**Problem.** An insulating gate film of thickness $d$ and permittivity $\varepsilon$ lies on a grounded wafer and carries an electrode of the same area. Positive ions of charge state $Z$ strike the electrode, and no neutralising electrons are supplied. Find the ion fluence $N$ at which the field in the film reaches its breakdown value $F_{\rm bd}$. Give numerical bounds on it for 30 keV As$^+$ ions and a model SiO$_2$ gate film of thickness 5 nm.

## Premises and conventions

The elementary charge is $e>0$, so an electron carries $-e$. Fluence counts ions, not elementary charges, per unit area. The film field $F$ is positive when it points from the electrode to the wafer.

1. **Geometry.** Wafer, film and electrode are plane, parallel and laterally uniform, and edge fields are left out. The wafer is a conductor at zero potential. A grounded plane that lets the beam through lies at distance $L$ above the electrode.
2. **Initial state.** The electrode is isolated and uncharged. The film and the vacuum gap contain no space charge, and electrode and wafer have equal work functions.
3. **Ions.** Every ion stops in the electrode and brings the charge $Ze$.
4. **Secondaries.** Each ion releases on average $g$ electrons from the electrode, with constant $g\ge 0$. All of them reach the grounded plane. No other charged particle arrives or leaves, and charging is described by these averages.
5. **Film.** No current crosses the film before $F=F_{\rm bd}$. Breakdown is defined by this equality.

## Step 1: charge left by the beam

An arriving ion changes the electrode charge by $+Ze$. The departure of $g$ electrons changes it by $-g(-e)=+ge$. Both contributions are positive, so the net charge per ion is

$$\Delta Q=(Z+g)e .$$

Let $\Phi(t)$ be the ion flux. Because the electrode and the film have equal areas, the charge $\sigma$ per unit film area obeys

$$\frac{d\sigma}{dt}=e(Z+g)\,\Phi(t).$$

Integration from $\sigma(0)=0$, with $N=\int_0^t\Phi(t')\,dt'$, gives

$$\sigma=e(Z+g)N .$$

The time course of the flux has dropped out; its integral remains.

## Step 2: field in the film

Without space charge, the fields in the film and in the gap are uniform. If the electrode has potential $V$, they are

$$F=\frac{V}{d},\qquad F_{\rm gap}=\frac{V}{L},$$

each pointing away from the electrode. Gauss's law for a flat box enclosing the electrode gives

$$\varepsilon F+\varepsilon_0F_{\rm gap}=\sigma .$$

Since $F_{\rm gap}=Fd/L$,

$$\sigma=F\left(\varepsilon+\varepsilon_0\frac{d}{L}\right).$$

## Step 3: breakdown fluence

Set $F=F_{\rm bd}$ and equate the two expressions for $\sigma$:

$$N_L=\frac{F_{\rm bd}}{e(Z+g)}\left(\varepsilon+\varepsilon_0\frac{d}{L}\right).$$

In the limit of a distant grounded plane, $d/L\to0$, this becomes

$$\boxed{N=\frac{\varepsilon F_{\rm bd}}{e(Z+g)}}$$

The relative difference at finite $L$ is

$$\frac{N_L-N}{N}=\frac{\varepsilon_0 d}{\varepsilon L}.$$

**Thickness.** For a breakdown field $F_{\rm bd}$ that is the same at every thickness, the breakdown voltage $F_{\rm bd}d$ is proportional to $d$, while the film capacitance per area $\varepsilon/d$ is inversely proportional to it. Their product, the charge per area at breakdown, is $\varepsilon F_{\rm bd}$. Hence $N$ does not depend on $d$ under this condition and the stated premises.

**Beam current.** A constant electrical beam current density $j=Ze\Phi$ reaches breakdown after

$$t_{\rm bd}=\frac{N}{\Phi}=\frac{ZeN}{j}.$$

Doubling $j$ halves the time and leaves the fluence unchanged.

## Step 4: check by energy

In the limit $d/L\to0$, the electrode potential after fluence $n$ is $V(n)=e(Z+g)nd/\varepsilon$. The electrostatic work per area needed to charge the electrode up to breakdown is

$$W=\int_0^N e(Z+g)V(n)\,dn
=\frac{e^2(Z+g)^2N^2d}{2\varepsilon}.$$

Inserting the boxed fluence gives $W=\tfrac12\varepsilon F_{\rm bd}^2d$. This equals the field energy density $\tfrac12\varepsilon F_{\rm bd}^2$ times the film thickness, as energy conservation requires.

## Step 5: conditions on the particle energies

Before breakdown, the electrode potential is at most $F_{\rm bd}d$, so the gap field is at most $F_{\rm bd}d/L$. A secondary electron crossing the distance $L$ therefore loses at most $eF_{\rm bd}d$ of the kinetic energy belonging to its motion normal to the electrode. Let $E_{\min}$ be the smallest such energy at emission. All secondaries escape if

$$E_{\min}>eF_{\rm bd}d .$$

This condition limits the thicknesses for which the premise of full escape is assured. By the same argument, an ion crossing the grounded plane at normal incidence with kinetic energy $K$ reaches the electrode if

$$K>ZeF_{\rm bd}d .$$

Suppose instead that some secondaries return to the electrode without releasing further electrons. A returned electron cancels the charge its departure had left, so the mean net charge per ion lies between $Ze$ and $(Z+g)e$. With the other premises retained and $d/L\to0$, the breakdown fluence then lies in the interval

$$\frac{\varepsilon F_{\rm bd}}{e(Z+g)}\le N_{\rm return}\le\frac{\varepsilon F_{\rm bd}}{eZ}.$$

## Step 6: why leakage must be absent

Replace premise 5 by an ohmic film of conductivity $\kappa$, with constant flux and $d/L\to0$. Charge conservation then reads

$$\varepsilon\frac{dF}{dt}=e(Z+g)\Phi-\kappa F .$$

The solution with $F(0)=0$ is

$$F(t)=F_\infty\left(1-e^{-\kappa t/\varepsilon}\right),\qquad
F_\infty=\frac{e(Z+g)\Phi}{\kappa}.$$

Define $u=F_{\rm bd}/F_\infty$. For $u\ge1$, the field stays below $F_{\rm bd}$ at every finite time. For $0<u<1$, solving $F(t)=F_{\rm bd}$ gives $t=-(\varepsilon/\kappa)\ln(1-u)$. Since $\Phi\varepsilon/\kappa=N/u$, the fluence is

$$N_\kappa=\Phi t=N\,\frac{-\ln(1-u)}{u}.$$

Now $-\ln(1-u)=\int_0^u dx/(1-x)>u$, because the integrand exceeds 1 for $0<x\le u$. Leakage therefore raises the breakdown fluence and makes it depend on the flux through $u$. As $u\to0$, the factor tends to 1 and the boxed result returns.

## Numerical illustration

For As$^+$, $Z=1$. The given ion energy is $K=$ 30 keV and the given film thickness is $d=$ 5 nm. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---:|
| relative permittivity $\varepsilon/\varepsilon_0$ | 4 |
| breakdown field $F_{\rm bd}$ | 1 V/nm |
| secondary yield $g$ | 1.5 |
| smallest normal emission energy $E_{\min}$ | 0 eV |
| distance $L$ to the grounded plane | 10 cm |
| beam current density $j$ | 0.1 mA/cm² |

The charge per area at breakdown is

$\varepsilon F_{\rm bd}=$ 3.54 µC/cm².

The electrode potential at breakdown is 5  V, so the energy $eF_{\rm bd}d$ in the conditions of Step 5 is 5 eV. It is less than $K$, so the ions reach the electrode. It is greater than $E_{\min}$, so full escape of the secondaries is not assured. Returning secondaries are assumed to release no further electrons. The breakdown fluence then lies in the interval of Step 5, whose ends follow from division by $(Z+g)e$ and by $Ze$:

**between 8.84 × 10¹² and 2.21 × 10¹³ ions/cm².**

The lower end belongs to full escape, the upper end to the return of all secondaries. At the assumed current density, these fluences are reached after 14.2 ms and 35.4 ms. The relative correction for the finite distance $L$ is 1.2 × 10⁻⁸.

These values belong to the model film with the assumed parameters.

How strongly does the interval for the breakdown fluence depend on the assumed secondary yield $g$? Its two ends are plotted against $g$ for $Z=1$, $\varepsilon/\varepsilon_0=$ 4 and $F_{\rm bd}=$ 1 V/nm, in the limit $d/L\to0$. They coincide at $g=0$; with growing $g$ the upper end stays fixed while the lower end falls, ever more slowly, so the interval widens.

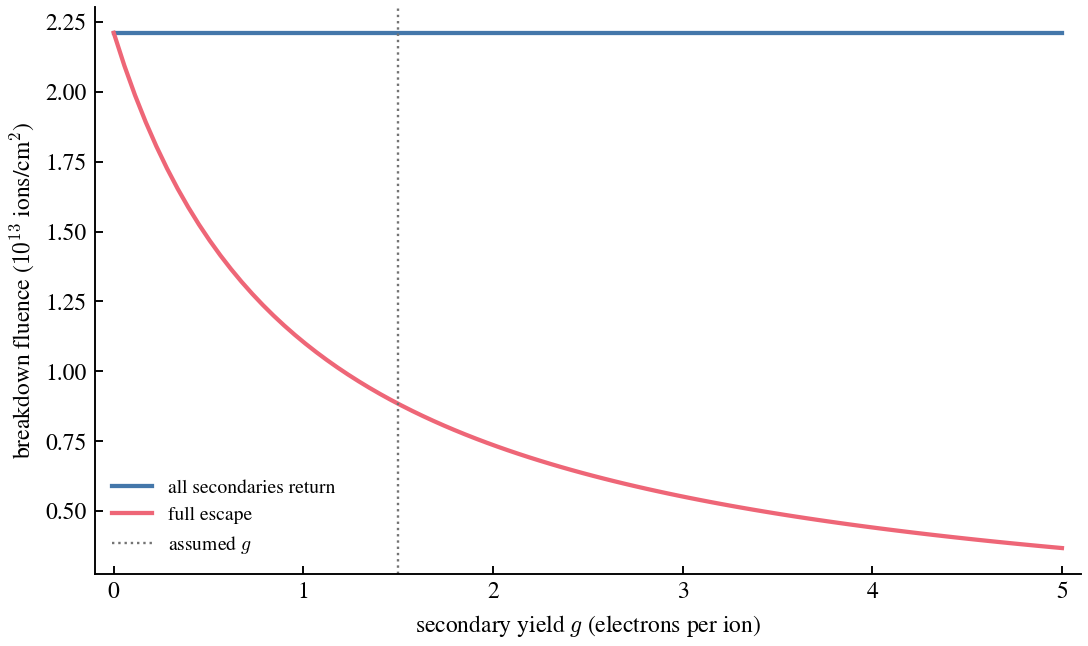

